\section*{Power-law dose loss through a thin oxide: what is the smallest model?}

\subsection*{Question}

A thin phosphorus predeposition of dose $Q_0$ sits at a silicon surface under 5 nm of oxide and is driven in at 1100 $^\circ$C. Dopant leaves the silicon with the flux $hC_s$, where $C_s$ is the concentration on the silicon side of the interface. The diffusion equation gives
\begin{equation}
\frac{Q}{Q_0}=e^{w}\,\mathrm{erfc}\sqrt{w},\qquad w=\frac{h^2t}{D},
\label{eq:law}
\end{equation}
which falls as $1/\sqrt{\pi w}$ at long times. I expected an exponential, because the loss is proportional to the concentration. Is there a model with a few cells that I can solve by hand and that shows where the square root comes from?

\subsection*{Answer}

\textbf{Short version.} Cut the silicon into cells of width $D/h$ and let the first cell leak. The retained fraction is then
\begin{equation}
q_1(w)=e^{-2w}\left[I_0(2w)+I_1(2w)\right],
\label{eq:row}
\end{equation}
with modified Bessel functions $I_m$. Its long-time form is $1/\sqrt{\pi w}$, with the same prefactor as in \eqref{eq:law}. The row of cells must be unbounded, since every finite row ends in an exponential. Making the cells narrower turns \eqref{eq:row} into \eqref{eq:law}.

\textbf{Premises.} The silicon fills $x\ge 0$, $D$ is constant, and the whole dose starts at $x=0$ inside the silicon. The interface is at rest and the oxide thickness $d$ is fixed. The oxide stores no dopant, carries a steady flux and has zero concentration at its outer face. With the segregation coefficient $m_s=C_{\mathrm{Si}}/C_{\mathrm{ox}}$ at the interface, the flux $D_{\mathrm{ox}}C_{\mathrm{ox}}/d$ equals $hC_s$ with
\begin{equation}
h=\frac{D_{\mathrm{ox}}}{m_s d}.
\end{equation}

\textbf{The cells.} Let cell $j=0,1,2,\dots$ have width $a$ and hold the fraction $n_j$ of $Q_0$. Fick's law between neighbours gives the hopping rate $k=D/a^2$, and the first cell leaks at the rate $h/a$. The ratio of the two rates is
\begin{equation}
\rho=\frac{h/a}{k}=\frac{ha}{D}.
\end{equation}
Choose $a=D/h$. Then $\rho=1$, $kt=w$, and
\begin{equation}
\frac{dn_0}{dw}=n_1-2n_0,\qquad
\frac{dn_j}{dw}=n_{j-1}-2n_j+n_{j+1}\quad(j\ge1),
\label{eq:rates}
\end{equation}
with $n_0=1$ and all other $n_j=0$ at the start.

\textbf{Why a few cells are too few.} One closed cell with a leak gives $e^{-w}$. Two cells, the second closed at its far side, give
\begin{equation}
q_{\mathrm{two}}(w)=e^{-3w/2}\left[\cosh\frac{\sqrt5\,w}{2}+\frac{1}{\sqrt5}\sinh\frac{\sqrt5\,w}{2}\right].
\end{equation}
For any finite number $M$ of cells closed at the far end, write the rate equations as $dn/dw=-Kn$. The matrix $K$ is symmetric, and
\begin{equation}
v^{T}Kv=v_0^2+\sum_{j=0}^{M-2}(v_j-v_{j+1})^2>0\qquad(v\neq0).
\end{equation}
All its eigenvalues are positive, so the retained dose is a finite sum of decaying exponentials. It falls faster than any power of $w$. A power law therefore needs a row without an end.

\textbf{Solving the unbounded row.} The first equation in \eqref{eq:rates} has the same form as the others if a fictitious cell $j=-1$ is kept empty. Since $2I_j'(x)=I_{j-1}(x)+I_{j+1}(x)$, the function $e^{-2w}I_j(2w)$ solves the equation for the inner cells. Subtracting an image source at $j=-2$ keeps cell $-1$ empty:
\begin{equation}
n_j(w)=e^{-2w}\left[I_j(2w)-I_{j+2}(2w)\right].
\end{equation}
The sum over $j\ge0$ telescopes and leaves \eqref{eq:row}. For large $x$ both $I_0(x)$ and $I_1(x)$ approach $e^x/\sqrt{2\pi x}$, hence
\begin{equation}
q_1(w)\to\frac{2}{\sqrt{4\pi w}}=\frac{1}{\sqrt{\pi w}}.
\end{equation}

The integral representation of the Bessel functions shows what replaces the single exponential:
\begin{equation}
q_1(w)=\frac1\pi\int_0^\pi(1+\cos\theta)\,e^{-2w(1-\cos\theta)}\,d\theta .
\end{equation}
The decay rates $2(1-\cos\theta)$ extend continuously down to zero. At long times the slow modes near $\theta=0$ dominate. They occupy a range of $\theta$ proportional to $w^{-1/2}$, which is the square root you asked about.

\textbf{Back to the general law.} Now keep $\rho$ free, so that $kt=w/\rho^2$. Take the Laplace transform $\tilde q(p)=\int_0^\infty e^{-pw}q\,dw$. The transformed contents form a geometric series $\tilde n_j=\tilde n_0z^j$ with
\begin{equation}
\frac{(1-z)^2}{z}=\rho^2p,\qquad 0<z<1 .
\end{equation}
The equation of the first cell gives $\tilde n_0=\rho^2z/(1-z+\rho z)$. Summing the series and inserting $1-z=\rho\sqrt{pz}$ yields
\begin{equation}
\tilde q_\rho(p)=\frac{\rho^2z}{(1-z)(1-z+\rho z)}=\frac{1}{\sqrt p\,\left(\sqrt p+\sqrt z\right)} .
\label{eq:lap}
\end{equation}
Two limits follow.
\begin{itemize}
\item Narrow cells, $\rho\to0$ at fixed $p$: $z\to1$ and $\tilde q\to1/[\sqrt p(\sqrt p+1)]$. This is the transform of $e^w\mathrm{erfc}\sqrt w$, so \eqref{eq:law} is recovered.
\item Long times, $p\to0$ at fixed $\rho$: again $z\to1$, and $\tilde q\to1/\sqrt p$. Because $q$ decreases monotonically, the Tauberian theorem gives $q\to1/\sqrt{\pi w}$ for every cell width.
\end{itemize}

For $0<\rho\le1$, expanding \eqref{eq:lap} in powers of $z$ and inverting term by term gives, with $\tau=w/\rho^2$,
\begin{equation}
q_\rho(w)=e^{-2\tau}\left[I_0(2\tau)+(2-\rho)\sum_{m=1}^{\infty}(1-\rho)^{m-1}I_m(2\tau)\right].
\end{equation}
At $\rho=1$ the $m=1$ term alone survives in the sum, and \eqref{eq:row} returns.

\textbf{Numbers.} Retained fractions, with the asymptote in the last column:

\begin{center}
\begin{tabular}{cccccc}
\hline
$w$ & two cells & row, $\rho=1$ & row, $\rho=1/2$ & $e^w\mathrm{erfc}\sqrt w$ & $1/\sqrt{\pi w}$\\
\hline
0.1 & 0.909 & 0.909 & 0.846 & 0.724 & 1.78\\
1 & 0.514 & 0.524 & 0.470 & 0.428 & 0.564\\
10 & 0.0159 & 0.177 & 0.174 & 0.171 & 0.178\\
\hline
\end{tabular}
\end{center}

In each line, halving the cell width moves the row towards the continuum value. In the last line the two-cell model holds less than a tenth of the dose in the unbounded row.

The retained fraction $Q/Q_0$ is plotted against $w$ on logarithmic axes for the two-cell model, the unbounded row with $\rho=1$ and the continuum law, together with the asymptote $1/\sqrt{\pi w}$. The two-cell curve follows the row at first and then drops away ever more steeply. The row and the continuum law start apart but approach the same straight line, the power law.

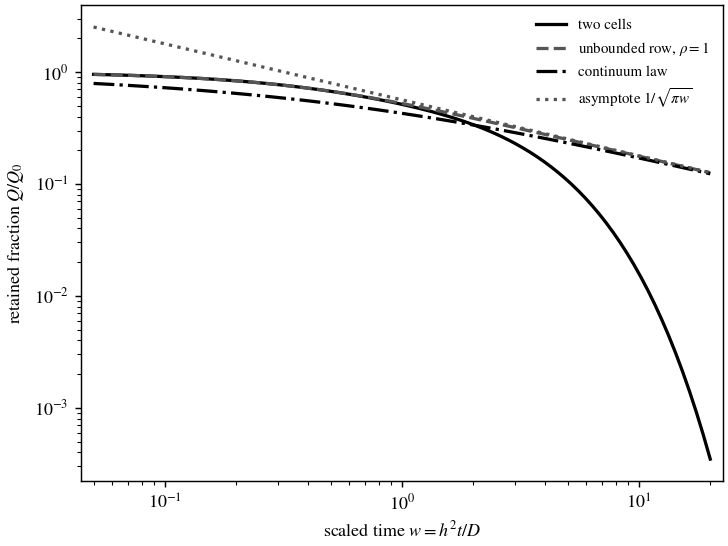

The differences have a simple form at both ends. At early times the row with $\rho=1$ starts as $1-w$, while \eqref{eq:law} starts as $1-2\sqrt{w/\pi}$, because a dose of zero width has an unbounded initial surface concentration. At late times the next terms of the asymptotic series are
\begin{equation}
q_1\simeq\frac{1}{\sqrt{\pi w}}\left(1-\frac{1}{16w}\right),\qquad
e^w\mathrm{erfc}\sqrt w\simeq\frac{1}{\sqrt{\pi w}}\left(1-\frac{1}{2w}\right).
\end{equation}

\textbf{Your drive-in, as a model.} Assume $D=$ 10 nm$^2$/s in the silicon, $D_{\mathrm{ox}}=$ 2 nm$^2$/s in the oxide and $m_s=$ 10. With $d=$ 5 nm these give $h=$ 0.0400 nm/s and a cell width $D/h=$ 250 nm. After 3600 s, $w=$ 0.576. The continuum law retains 50.4 \% of the dose, and the row with $\rho=1$ retains 64.4 \%. The value $w=$ 10 is reached after 62500 s, when the continuum law still retains 17.1 \%. A single exponential $e^{-w}$ would leave 0.0045 \% at that time.